THE EXPONENTIALLY SMALL WAVEPACKET TRANSMITTED AT AN AVOIDED CROSSING

1. Model and conventions

A nucleus of mass M moves along one coordinate q and is coupled to two electronic states. Length is measured in a unit ℓ, energy in a unit U, momentum in √(MU) and time in ℓ√(M/U). Momentum then equals velocity, and Planck's constant enters through the Born–Oppenheimer parameter ε = ħ/(ℓ√(MU)). The two-component wavefunction Ψ obeys

iε ∂Ψ/∂t = −(ε²/2) ∂²Ψ/∂q² + V(q)Ψ.   (1)

The symmetric 2 × 2 matrix V has diagonal elements Z(q) and −Z(q) and off-diagonal element X(q). Its trace vanishes, so the mean potential is flat and defines the zero of energy.

Write Z = ρ cos θ and X = ρ sin θ. The eigenvalues of V are ±ρ, where ρ = √(Z² + X²) is the half gap. They are the upper and lower levels, with eigenvectors χ₊ = (cos(θ/2), sin(θ/2)) and χ₋ = (−sin(θ/2), cos(θ/2)). With a prime for d/dq,

χ₊′ = (θ′/2)χ₋,   χ₋′ = −(θ′/2)χ₊.   (2)

The quantity θ′/2 is the non-adiabatic coupling. At total energy E we define the classical momenta on the two levels, their phases and the phase difference:

k±(q) = √(2(E ∓ ρ)),   φ±(q) = (1/ε) ∫ k± dq,   Φ = φ₋ − φ₊.   (3)

The integrals run from 0 to q. The transmitted packet is the part of Ψ that leaves on the lower level after a packet has arrived on the upper one.

2. Premises

Premise 1. Z and X are real for real q and have finite limits as q → ±∞. The half gap is even in q and has its minimum δ > 0 at q = 0, the avoided crossing.

Premise 2. Every energy E in the packet lies above the supremum of ρ on the real axis, so neither level has a turning point. The packet arrives from the left on the upper level.

Premise 3. Continued to complex q, the function ρ² has a simple zero at q_c = −iy_c with y_c > 0, and 0 < ρ ≤ δ on the imaginary axis between 0 and q_c. The two branches of the level line Im Φ = Im Φ(q_c) that leave q_c towards the real axis run to Re q → ±∞ at bounded depth. In the closed region between this line and the real axis, Z and X are analytic, their derivatives decay exponentially at both ends, ρ² has no other zero, and k± stay away from zero.

Premise 4. We make the forward-wave approximation: terms that couple right-moving to left-moving waves are dropped.

Premise 5. The transition amplitude at each energy is evaluated to leading order as ε → 0.

3. From the Schrödinger equation to two amplitudes

A stationary state of (1) satisfies ε²Ψ″ = −2(E − V)Ψ. Project Ψ and its slope on the eigenvectors by setting u± = χ±·Ψ and w± = χ±·εΨ′. The product rule and (2) give four first-order equations:

u₊′ = w₊/ε + (θ′/2)u₋,   w₊′ = −k₊²u₊/ε + (θ′/2)w₋,
u₋′ = w₋/ε − (θ′/2)u₊,   w₋′ = −k₋²u₋/ε − (θ′/2)w₊.   (4)

On each level, introduce a right-moving amplitude R and a left-moving amplitude L:

R± = (√k± u± − i w±/√k±)/2,   L± = (√k± u± + i w±/√k±)/2.

The inverse relations are u± = (R± + L±)/√k± and w± = i√k± (R± − L±). The probability current Im(Ψ†εΨ′) is then the sum of |R|² − |L|² over both levels, so squared amplitudes are fluxes. Differentiating R± and inserting (4) yields

R₊′ = (ik₊/ε)R₊ + (gθ′/2)R₋ + (k₊′/(2k₊))L₊ − (hθ′/2)L₋,
R₋′ = (ik₋/ε)R₋ − (gθ′/2)R₊ + (k₋′/(2k₋))L₋ − (hθ′/2)L₊,   (5)

where

g = (k₋ + k₊)/(2√(k₊k₋)),   h = (k₋ − k₊)/(2√(k₊k₋)).

Premise 4 removes the terms containing L±. The substitution R± = a± exp(iφ±) removes the first term on each right-hand side and leaves

a₊′ = (gθ′/2) exp(iΦ) a₋,   a₋′ = −(gθ′/2) exp(−iΦ) a₊.   (6)

By Premise 2 the initial values are a₊ = 1 and a₋ = 0 at q = −∞. We seek T = a₋(+∞), whose squared modulus is the transition probability at energy E.

4. Extracting the exponential

On the real axis the factor exp(−iΦ) has modulus one and oscillates rapidly. In the lower half plane its modulus is small, which lets us separate the size of T from the oscillation.

By Premise 3 the coefficients of (6) are analytic between the real axis and the level line, apart from the point q_c. We may therefore integrate (6) along the level line, with a small detour above q_c. The limits of a± at both ends are unchanged, because θ′ decays there while exp(±iΦ) stays bounded at fixed ε.

Integrating (3) down the imaginary axis gives Φ(q_c) = −iS/ε, with the positive action

S = ∫ (k₋ − k₊) dy,   taken at q = −iy from y = 0 to y_c.

Use ζ = Φ − Φ(q_c) as the new independent variable. It is real on the level line and runs from −∞ to +∞, and the detour passes above ζ = 0. Since exp(−iΦ) = exp(−S/ε) exp(−iζ), the substitution a₋ = c exp(−S/ε) turns (6) into

da₊/dζ = κ exp(iζ) c,   dc/dζ = −κ exp(−iζ) a₊,   (7)

with κ = (g/2) dθ/dζ. The exponential has left the equations, and T = c(+∞) exp(−S/ε).

5. The coupling near the complex zero

At the simple zero of ρ² = (Z + iX)(Z − iX), one of the two factors vanishes. Reversing the sign of one electronic basis state reverses X, so we may take that factor to be Z + iX. From Z ± iX = ρ exp(±iθ) we obtain

θ′ = (1/(2i)) d/dq ln[(Z + iX)/(Z − iX)] ≈ 1/(2i(q − q_c)).

Next, k₋² − k₊² = 4ρ gives

k₋ − k₊ = 4ρ/(k₊ + k₋).

The sum k₊ + k₋ and the product k₊k₋ are even in ρ and hence analytic at q_c. The two momenta coincide there, so g(q_c) = 1. Because ρ grows as (q − q_c)^(1/2), the product εζ grows as (q − q_c)^(3/2), and dq/(q − q_c) ≈ (2/3) dζ/ζ. Together these relations give

κ ≈ (1/2)(1/(2i))(2/3)/ζ = 1/(6iζ).   (8)

The relative correction is of order q − q_c, that is, of order (εζ)^(2/3). No parameter of the potential remains in (8).

Split the path at |ζ| = Λ, with Λ = 1/√ε, and give the detour unit radius in ζ. On the inner part, the integrated correction to (8) is of order (εΛ)^(2/3). On the outer parts, one integration by parts in (7) bounds the change of the amplitudes by the end values of |κ| and the integrals of |dκ/dζ| and |κ|². These are of order 1/Λ, since κ falls as 1/ζ near q_c and is of order ε elsewhere. Both errors vanish as ε → 0. By Premise 5 it therefore suffices to solve (7) with the coupling (8) along the whole path.

6. Solving the local problem

Put z = ζ/2 and form the combinations

F = a₊ exp(−iz) + ic exp(iz),   G = a₊ exp(−iz) − ic exp(iz).

Equations (7) and (8) become

dF/dz + F/(6z) = −iG,   dG/dz − G/(6z) = −iF.

Bessel and Hankel functions W_μ of order μ obey the recurrences dW_μ/dz ± (μ/z)W_μ = ±W_(μ∓1). Inserting them shows that, for any constant N,

F = N√z W_(2/3)(z),   G = iN√z W_(−1/3)(z)

is a solution. To meet the initial condition, choose the following combination of the Hankel functions H⁽¹⁾ and H⁽²⁾:

W_μ(z) = H⁽²⁾_μ(z) + 2 cos(πμ) exp(iπμ) H⁽¹⁾_μ(z) = exp(iπμ) H⁽¹⁾_μ(z exp(−iπ)).

The second equality is the continuation formula for Hankel functions. The coefficient 2 cos(πμ) exp(iπμ) is the same for μ = 2/3 and μ = −1/3, so the recurrences hold for this combination. For large positive argument x,

√(πx/2) H⁽¹⁾_μ(x) → exp[i(x − μπ/2 − π/4)],

and H⁽²⁾ tends to the complex conjugate form. Take N = √(π/2) exp(−7πi/12).

At the incoming end arg z = π, because the path passes above the origin. The second form of W_μ then gives F → exp(−iz) and G → exp(−iz). This means a₊ = 1 and c = 0, as required.

At the outgoing end z is positive, and the first form gives

F → exp(−iz) − 2i cos(2π/3) exp(iz),
G → exp(−iz) + 2i cos(2π/3) exp(iz).

Comparison with the definitions of F and G shows that c(+∞) = −2 cos(2π/3) = 1. To leading order, therefore,

T = exp(−S/ε).   (9)

7. From one energy to a wavepacket

Label each energy by the momenta at the crossing, v = k₊(0) on the upper level and k = k₋(0) on the lower. Energy conservation reads

E = v²/2 + δ = k²/2 − δ,

so v = √(k² − 4δ) and v dv = k dk.

Superpose the stationary states. The incoming upper-level wave, far to the left, and the outgoing lower-level wave, far to the right, have the forms

Ψ₊ = (2πε)^(−1/2) ∫ ψ₊(v) √(v/k₊(q)) exp(iφ₊ − iEt/ε) dv,
Ψ₋ = (2πε)^(−1/2) ∫ ψ₋(k) √(k/k₋(q)) exp(iφ₋ − iEt/ε) dk.   (10)

These equations define ψ₊ and ψ₋. Continued to q = 0, the waves under the integrals have the local forms exp(ivq/ε) and exp(ikq/ε) at t = 0. Thus ψ₊ and ψ₋ are momentum amplitudes referred to the crossing point. Far from it the momenta k± are constant, and Parseval's theorem with k₊ dk₊ = v dv and k₋ dk₋ = k dk gives the norms ∫|ψ₊|² dv and ∫|ψ₋|² dk.

At each energy the outgoing flux amplitude is T times the incoming one, so ψ₋(k)√k dk = T ψ₊(v)√v dv. With dv = (k/v) dk and (9),

ψ₋(k) = √(k/v) exp(−S/ε) ψ₊(v).   (11)

8. The closed formula

The action S in (11) requires a separate integral for each energy. We now express it through one energy-independent number,

τ_c = |2 ∫ ρ dq|,   taken from q = 0 to q_c.

Equivalently, τ_c is twice the integral of ρ(−iy) from 0 to y_c. By section 5, S is the integral of 4ρ/(k₊ + k₋) over the same interval. Squaring the denominator gives

(k₊ + k₋)² = 4E + 4√(E² − ρ²).

This decreases as ρ rises from 0 to δ. The sum k₊ + k₋ therefore lies between k + v and 2p, where p = √(2E). It follows that

τ_c/p ≤ S ≤ S₀,   S₀ = 2τ_c/(k + v) = τ_c(k − v)/(2δ).   (12)

The last equality uses (k − v)(k + v) = 4δ.

Make two replacements in (11), whose combined effect is bounded in section 9. First replace S by S₀, which freezes k₊ + k₋ at its value at the crossing. Then, in √(k/v) = √(kv)/v, replace the geometric mean √(kv) by the arithmetic mean (k + v)/2.

Reflection of q preserves Premises 1 and 3 and reverses both momenta, so a packet arriving from the right obeys the same result with |k| and |v|. For either direction, up to a constant phase,

ψ₋(k) ≈ [(k + v)/(2|v|)] exp(−τ_c|k − v|/(2δε)) ψ₊(v),
v = sgn(k) √(k² − 4δ).   (13)

This is the closed formula. It is defined for k² > 4δ and applies under the premises and conditions collected in section 9. For k² < 4δ the amplitude vanishes, since the drop from the upper level adds 2δ to the kinetic energy.

For positive momenta, dk/dv = v/k gives dS₀/dv = −S₀/k. The exponential factor thus rises with v, and the crossing favours the fast components of the packet.

9. Range of validity

Let Q be the ratio of (13) to (11) for positive momenta, and put r = √(1 − δ²/E²). Then kv = 2Er and (k + v)² = 4E(1 + r). The change of mean contributes the factor g₀ = (k + v)/(2√(kv)) = √((1 + r)/(2r)), so

Q = g₀ exp(−(S₀ − S)/ε).

The two bounds in (12) have the ratio (k + v)/(2p) = √((1 + r)/2). Since g₀ ≥ 1,

exp[−(S₀/ε)(1 − √((1 + r)/2))] ≤ Q ≤ g₀.   (14)

To lowest order in δ/E, both g₀ − 1 and 1 − √((1 + r)/2) equal η = δ²/(8E²). Formula (13) therefore holds under Premises 1 to 5 together with η ≪ 1 and ηS₀/ε ≪ 1. At fixed E, S is strictly smaller than S₀, so Q tends to zero as ε → 0. The leading term in that limit is (11).

10. The Landau–Zener limit

For large k, let δ/E → 0 with τ_c/(εp) held fixed and large, as Premise 5 requires. Then k/p and v/p tend to one, the prefactor of (13) tends to one in modulus, and the bounds in (12) merge. The transition probability becomes

P = exp(−2τ_c/(εp)).

Suppose that Z ≈ fq, with slope f > 0, and X ≈ δ on the segment from 0 to q_c. In this approximation ρ(−iy) = √(δ² − f²y²) and y_c = δ/f. The integral of ρ is the area of a quarter ellipse, πδ²/(4f), so τ_c = πδ²/(2f) and

P = exp(−πδ²/(fεp)) = exp(−2πδ²/(εΓ)).   (15)

Here Γ = 2fp is the rate at which the difference 2Z of the diagonal elements changes for a nucleus moving at speed p. Equation (15) is the Landau–Zener formula.

11. Illustration: Tully's simple avoided crossing

Take the bohr as ℓ and the hartree as U, so that ε = √(mₑ/M), with mₑ the electron mass. Tully's model has Z = A sgn(q)(1 − exp(−B|q|)) and a Gaussian coupling. This Z has a jump in its second derivative at q = 0, contrary to Premise 3. We use the analytic form with the same slope at the origin and the same limits:

Z = A tanh(Bq),   X = C exp(−Dq²).

The assumed model parameters are A = 0.01, B = 1.6, C = 0.005, D = 1 and M = 100 amu. They give ε = 0.00234 and δ = C, a minimum gap of 0.272 eV.

On the imaginary axis, ρ² = C² exp(2Dy²) − A² tan²(By), which vanishes at y_c = 0.315. The parameters satisfy 2DC² exp(2Dy_c²) < A²B², so ρ² falls monotonically to this zero and the zero is simple. The remaining conditions of Premise 3 are assumed for this model. Numerical integration gives τ_c = 0.00254.

Let |ψ₊(v)|² be proportional to exp(−(v − v₀)²/(2s²)), with v₀ = 0.18 and s = 0.01, cut off at v₀ ± 5s and normalised to one. The central component has a speed of 922 m/s at the crossing and an energy of 0.577 eV. The lowest energy in the packet exceeds √(A² + C²), an upper bound on ρ, so Premise 2 holds.

The table lists the amplitude ratio |ψ₋(k)/ψ₊(v)| at v₀ and v₀ ± 3s.

v | k | S₀/ε | ratio from (11) | ratio from (13) | Q
0.150 | 0.206 | 6.08 | 0.002730 | 0.002716 | 0.9950
0.180 | 0.229 | 5.30 | 0.005703 | 0.005694 | 0.9984
0.210 | 0.253 | 4.68 | 0.01029 | 0.01028 | 0.9996

At all three momenta the closed formula agrees with (11) to better than one percent. At the central energy, η = 0.00695 and ηS₀/ε = 0.0368. There (9) gives a transition probability of 2.56 × 10⁻⁵, while the Landau–Zener formula (15) with the tangent slope f = AB gives 3.80 × 10⁻⁵.

Integrating the square of (13) over k gives the model's total lower-level population, 2.78 × 10⁻⁵. The mean momentum of the transmitted packet, referred to the crossing, is 0.2325. It exceeds the value 0.2289 that energy conservation assigns to v₀, in line with the preference for fast components derived in section 8.

Compared with a packet whose components all cross with the central probability 2.56 × 10⁻⁵, the transmitted distribution |ψ₋(k)|² is depleted on its slow side and enhanced on its fast side. The figure shows both for v₀ = 0.18 and s = 0.01, with vertical lines at the momentum assigned to v₀ and at the transmitted mean. The curves from the closed formula (13) and the leading-order result (11) nearly coincide across the packet.

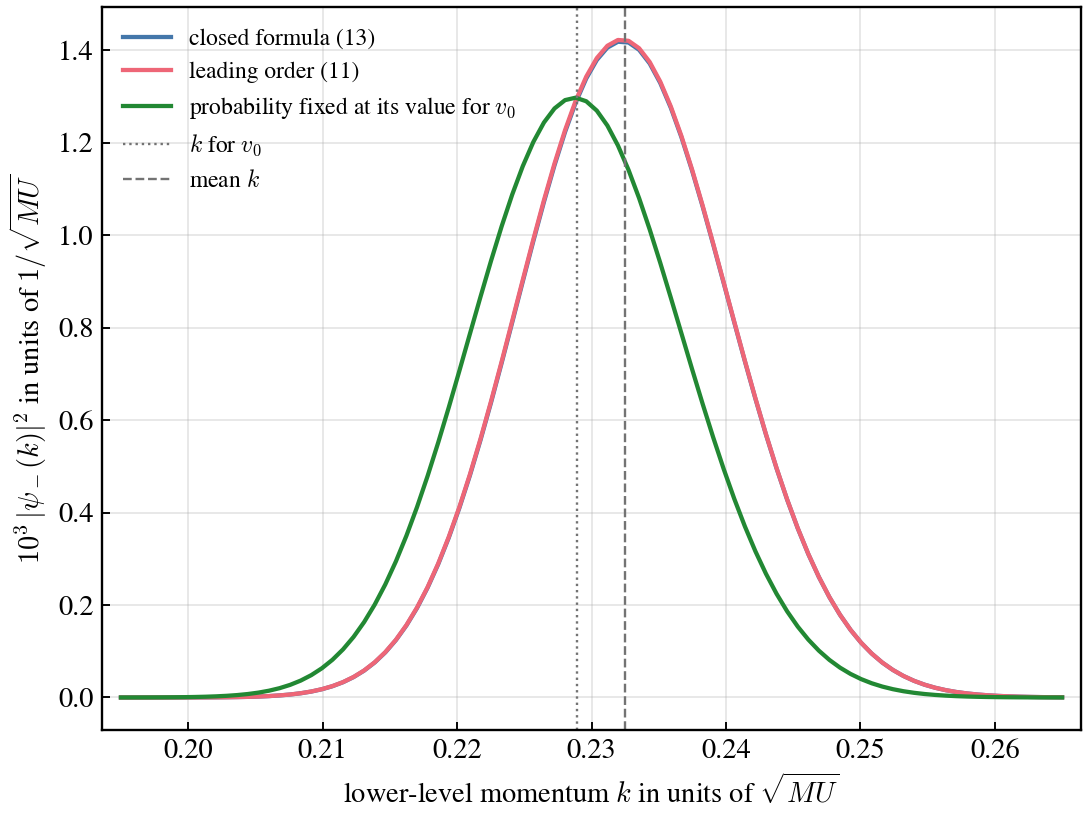

